# Translation, magnification and rotation from overlay marks

An exposure field carries $N$ overlay marks. At each mark, the displacement of the upper-layer pattern relative to the lower-layer pattern is read as a vector. This guide turns those vectors into four numbers: two translations, one magnification and one rotation. At each **Predict** prompt, cover the text below it and write down your answer before reading on.

## 1. Premises and conventions

The axes $x$ and $y$ lie in the wafer plane, and the unit vector $\hat{\mathbf z}$ points towards the observer, so that a positive rotation is counter-clockwise. Mark $i$ has the known nominal position $\mathbf r_i=(x_i,y_i)$ and the measured displacement $\mathbf u_i=(u_{x,i},u_{y,i})$, defined as upper-layer position minus lower-layer position.

**Premise A: the model.** With errors $\mathbf e_i=(e_{x,i},e_{y,i})$,
$$\mathbf u_i=\mathbf T+M\,\mathbf r_i+R\,\hat{\mathbf z}\times\mathbf r_i+\mathbf e_i,\qquad \hat{\mathbf z}\times\mathbf r_i=(-y_i,\,x_i).$$

**Premise B: the origin.** The centroid of the marks is at the origin: $\sum_i\mathbf r_i=0$.

**Premise C: the layout.** The marks do not all coincide, so that
$$Q=\sum_i r_i^2=\sum_i(x_i^2+y_i^2)>0.$$

**Premise D: the noise.** Each error component has mean zero and variance $\sigma^2$. Different components are uncorrelated, both within a mark and between marks.

The parameters $M$ and $R$ have a direct geometrical meaning. Let the upper layer be scaled by $1+s$, turned by an angle $\theta$ and shifted by $\mathbf T$. Turning $\mathbf r$ gives $\cos\theta\,\mathbf r+\sin\theta\,\hat{\mathbf z}\times\mathbf r$. Scaling this vector, adding the shift and subtracting the original position leaves
$$\mathbf u=\mathbf T+\big[(1+s)\cos\theta-1\big]\mathbf r+(1+s)\sin\theta\,\hat{\mathbf z}\times\mathbf r .$$
Hence $M=(1+s)\cos\theta-1$ and $R=(1+s)\sin\theta$. To first order in $s$ and $\theta$, these are $M=s$ and $R=\theta$, with $\theta$ in radians.

**Predict.** Suppose the marks have centroid $\bar{\mathbf r}\neq0$ in the coordinates you were given. Which parameters change when you move the origin to the centroid?

Write $\mathbf r_i=\bar{\mathbf r}+\mathbf r_i'$. The model becomes
$$\mathbf u_i=\big(\mathbf T+M\bar{\mathbf r}+R\,\hat{\mathbf z}\times\bar{\mathbf r}\big)+M\mathbf r_i'+R\,\hat{\mathbf z}\times\mathbf r_i'+\mathbf e_i .$$
$M$ and $R$ stay the same. The translation becomes the model displacement at the centroid. Premise B therefore fixes a choice of origin and places no restriction on the layout.

## 2. The quantity to minimise

Least squares selects the parameters that minimise the sum of squared residuals, with equal weight for every component:
$$S(\mathbf T,M,R)=\sum_i\left|\mathbf u_i-\mathbf T-M\mathbf r_i-R\,\hat{\mathbf z}\times\mathbf r_i\right|^2 .$$

**Predict.** Expanding the square produces products between different parameters: $\mathbf T$ with $M$, $\mathbf T$ with $R$, and $M$ with $R$. Which of them survive the sum over marks?

Take them in turn.

- The $\mathbf T$–$M$ term is $2M\,\mathbf T\cdot\sum_i\mathbf r_i=0$, by Premise B.
- The $\mathbf T$–$R$ term is $2R\,\mathbf T\cdot\big(\hat{\mathbf z}\times\sum_i\mathbf r_i\big)=0$, again by Premise B.
- The $M$–$R$ term is $2MR\sum_i\mathbf r_i\cdot(\hat{\mathbf z}\times\mathbf r_i)=0$, because $x_i(-y_i)+y_ix_i=0$ at every mark.

None survives. The first two vanish through the choice of origin, and the third vanishes mark by mark.

For the squared terms, $|\hat{\mathbf z}\times\mathbf r_i|^2=y_i^2+x_i^2=r_i^2$. For the terms linear in $R$,
$$(\hat{\mathbf z}\times\mathbf r_i)\cdot\mathbf u_i=x_iu_{y,i}-y_iu_{x,i}.$$
The expansion is therefore
$$\begin{aligned}S={}&\sum_i|\mathbf u_i|^2+N|\mathbf T|^2-2\,\mathbf T\cdot\sum_i\mathbf u_i\\&+QM^2-2M\sum_i\mathbf r_i\cdot\mathbf u_i\\&+QR^2-2R\sum_i(x_iu_{y,i}-y_iu_{x,i}).\end{aligned}$$

## 3. The closed estimates

**Predict.** Each parameter now sits in its own quadratic. Where is the minimum of $QM^2-2MB$, with $B=\sum_i\mathbf r_i\cdot\mathbf u_i$?

Completing the square gives
$$QM^2-2MB=Q\left(M-\frac BQ\right)^2-\frac{B^2}{Q}.$$
Since $Q>0$, the minimum is at $M=B/Q$. The same step for $\mathbf T$, with $N$ in place of $Q$, and for $R$ gives all the estimates:
$$\boxed{\;\hat{\mathbf T}=\frac1N\sum_i\mathbf u_i,\qquad \hat M=\frac{\sum_i\mathbf r_i\cdot\mathbf u_i}{\sum_i r_i^2},\qquad \hat R=\frac{\sum_i(x_iu_{y,i}-y_iu_{x,i})}{\sum_i r_i^2}\;}$$

With these definitions, the sum of squares reads
$$S=S_{\min}+N|\mathbf T-\hat{\mathbf T}|^2+Q(M-\hat M)^2+Q(R-\hat R)^2,$$
$$S_{\min}=\sum_i|\mathbf u_i|^2-N|\hat{\mathbf T}|^2-Q\hat M^2-Q\hat R^2 .$$
The three added squares have positive coefficients and vanish together at the estimates alone. The minimum is therefore global and unique.

The formulas have a simple reading. Translation is the mean displacement. Magnification collects the radial part of the displacement, and rotation collects the tangential part. Both parts are weighted by distance from the centroid, since $\mathbf r_i\cdot\mathbf u_i$ equals $r_i$ times the radial component, and $(\hat{\mathbf z}\times\mathbf r_i)\cdot\mathbf u_i$ equals $r_i$ times the counter-clockwise tangential component.

## 4. How noise enters the estimates

Insert the model of Premise A into the boxed formulas. The sums that removed the cross terms in Section 2 now remove every foreign parameter:
$$\hat{\mathbf T}=\mathbf T+\frac1N\sum_i\mathbf e_i,$$
$$\hat M=M+\frac1Q\sum_i(x_ie_{x,i}+y_ie_{y,i}),$$
$$\hat R=R+\frac1Q\sum_i(x_ie_{y,i}-y_ie_{x,i}).$$
The errors have mean zero, so each estimate has the true parameter as its mean.

**Predict.** The variance of a weighted sum of uncorrelated errors is $\sigma^2$ times the sum of the squared weights. What does this give for $\hat M$? Does $\hat R$ differ?

For a translation component there are $N$ weights of $1/N$:
$$\operatorname{Var}\hat T_x=\operatorname{Var}\hat T_y=\sigma^2\,N\,\frac1{N^2}=\frac{\sigma^2}{N}.$$
For magnification the weights are $x_i/Q$ and $y_i/Q$. For rotation they are $x_i/Q$ and $-y_i/Q$. The squares agree, so
$$\operatorname{Var}\hat M=\operatorname{Var}\hat R=\sigma^2\,\frac{\sum_i(x_i^2+y_i^2)}{Q^2}=\frac{\sigma^2}{Q}=\frac{\sigma^2}{\sum_i r_i^2}.$$

**Predict.** Are the errors of the four estimates correlated with each other?

A covariance is $\sigma^2$ times the sum of the products of matching weights.

- $\hat T_x$ and $\hat T_y$ contain different error components, so they share no weights.
- $\hat T_x$ or $\hat T_y$ with $\hat M$ or $\hat R$ gives a multiple of $\sum_ix_i$ or $\sum_iy_i$, which is zero.
- $\hat M$ with $\hat R$ gives $\sum_i\big[x_i(-y_i)+y_ix_i\big]/Q^2=0$.

All four estimates are mutually uncorrelated.

This yields the uncertainty of the fitted displacement at any chosen point $\mathbf r=(x,y)$. Its $x$ component is $\hat T_x+\hat Mx-\hat Ry$, and its $y$ component is $\hat T_y+\hat My+\hat Rx$. With no covariances to add, each component has the variance
$$\sigma^2\left(\frac1N+\frac{r^2}{Q}\right).$$
The variance is smallest at the centroid and grows with the square of the distance from it.

## 5. Reading the noise from the residuals

**Predict.** Evaluate the completed square of Section 3 at the true parameters. What is $S$ there?

At the true parameters the residuals are the errors themselves, so
$$\sum_i|\mathbf e_i|^2=S_{\min}+N|\hat{\mathbf T}-\mathbf T|^2+Q(\hat M-M)^2+Q(\hat R-R)^2 .$$
Take the mean of both sides. The left side gives $2N\sigma^2$. On the right, the translation term gives $N\cdot2\sigma^2/N=2\sigma^2$, and the other two terms give $\sigma^2$ each. Hence
$$\langle S_{\min}\rangle=(2N-4)\,\sigma^2 .$$
For $N>2$, the quantity $s^2=S_{\min}/(2N-4)$ is an unbiased estimate of $\sigma^2$. The four fitted parameters have used up four of the $2N$ readings' degrees of freedom.

## 6. Four corner marks

Put one mark at each corner of a field of width $W$ and height $H$, numbered counter-clockwise from the upper right:
$$\left(\tfrac W2,\tfrac H2\right),\quad\left(-\tfrac W2,\tfrac H2\right),\quad\left(-\tfrac W2,-\tfrac H2\right),\quad\left(\tfrac W2,-\tfrac H2\right).$$
The coordinates sum to zero, so Premise B holds.

**Predict.** What length sets the uncertainty of $\hat M$ and $\hat R$?

Each mark has $r_i^2=(W^2+H^2)/4$, and there are four marks, so $Q=W^2+H^2$. This is the square of the field diagonal $D$. The standard deviations are
$$\sigma_T=\frac\sigma2,\qquad \sigma_M=\sigma_R=\frac{\sigma}{D}.$$
The general estimates become
$$\hat M=\frac{\frac W2(u_{x,1}-u_{x,2}-u_{x,3}+u_{x,4})+\frac H2(u_{y,1}+u_{y,2}-u_{y,3}-u_{y,4})}{W^2+H^2},$$
$$\hat R=\frac{\frac W2(u_{y,1}-u_{y,2}-u_{y,3}+u_{y,4})-\frac H2(u_{x,1}+u_{x,2}-u_{x,3}-u_{x,4})}{W^2+H^2}.$$
At a corner, $r^2/Q=1/4$. Each component of the fitted displacement there has variance $\sigma^2(1/4+1/4)=\sigma^2/2$.

## 7. Numerical illustration

Take a field of 26 mm by 33 mm, with the following illustrative readings and an assumed noise of $\sigma=$ 0.5 nm per component.

| Mark | $x$ (mm) | $y$ (mm) | $u_x$ (nm) | $u_y$ (nm) |
|---|---:|---:|---:|---:|
| 1 | 13.0 | 16.5 | 7.6 | 0.3 |
| 2 | -13.0 | 16.5 | 1.8 | 2.2 |
| 3 | -13.0 | -16.5 | −0.9 | −4.4 |
| 4 | 13.0 | -16.5 | 3.7 | −6.3 |

**Predict.** Before calculating, find the signs of $\hat M$ and $\hat R$ from the sign patterns in Section 6.

The sum of squared distances is $Q=$ 1765 mm², and the diagonal is $D=$ 42.0 mm. The two sums in the numerators are

- $\sum_i\mathbf r_i\cdot\mathbf u_i=$ 353.0 mm nm,
- $\sum_i(x_iu_{y,i}-y_iu_{x,i})=$ −158.3 mm nm.

Dividing by $Q$, and averaging the readings for the translation, gives the results below. The unit nm/mm equals one part per million for $M$ and, to first order, one microradian of rotation angle for $R$.

| Parameter | Estimate | Standard deviation | Unit |
|---|---:|---:|---|
| $T_x$ | 3.05 | 0.250 | nm |
| $T_y$ | −2.05 | 0.250 | nm |
| $M$ | 0.200 | 0.0119 | nm/mm |
| $R$ | −0.0897 | 0.0119 | nm/mm |

The positive $\hat M$ means that the upper layer is enlarged relative to the lower one, and the negative $\hat R$ means that it is turned clockwise.

The remaining sum of squares is $S_{\min}=$ 0.662 nm². With $2N-4=4$ degrees of freedom, the residuals give $s=$ 0.407 nm as the noise estimate from these readings. With the assumed $\sigma$, each component of the fitted displacement at a corner has a standard deviation of $\sigma/\sqrt2=$ 0.354 nm.

How does the uncertainty of the fitted displacement grow from the centre of the field to its corners? The plot shows the standard deviation of one component against the distance $r$ from the centroid, with its parts from translation and from $M$ and $R$, for four corner marks on the 26 mm by 33 mm field and $\sigma=$ 0.5 nm. Translation sets the uncertainty near the centre, while the part from $M$ and $R$ grows in proportion to $r$ and becomes equal to it at the corner marks, 21.0 mm from the centroid.

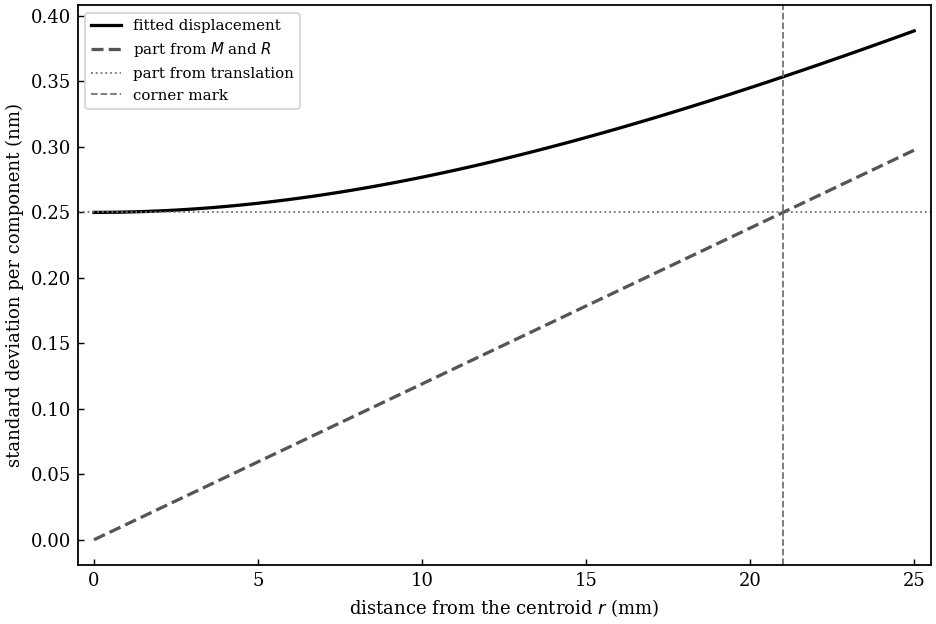

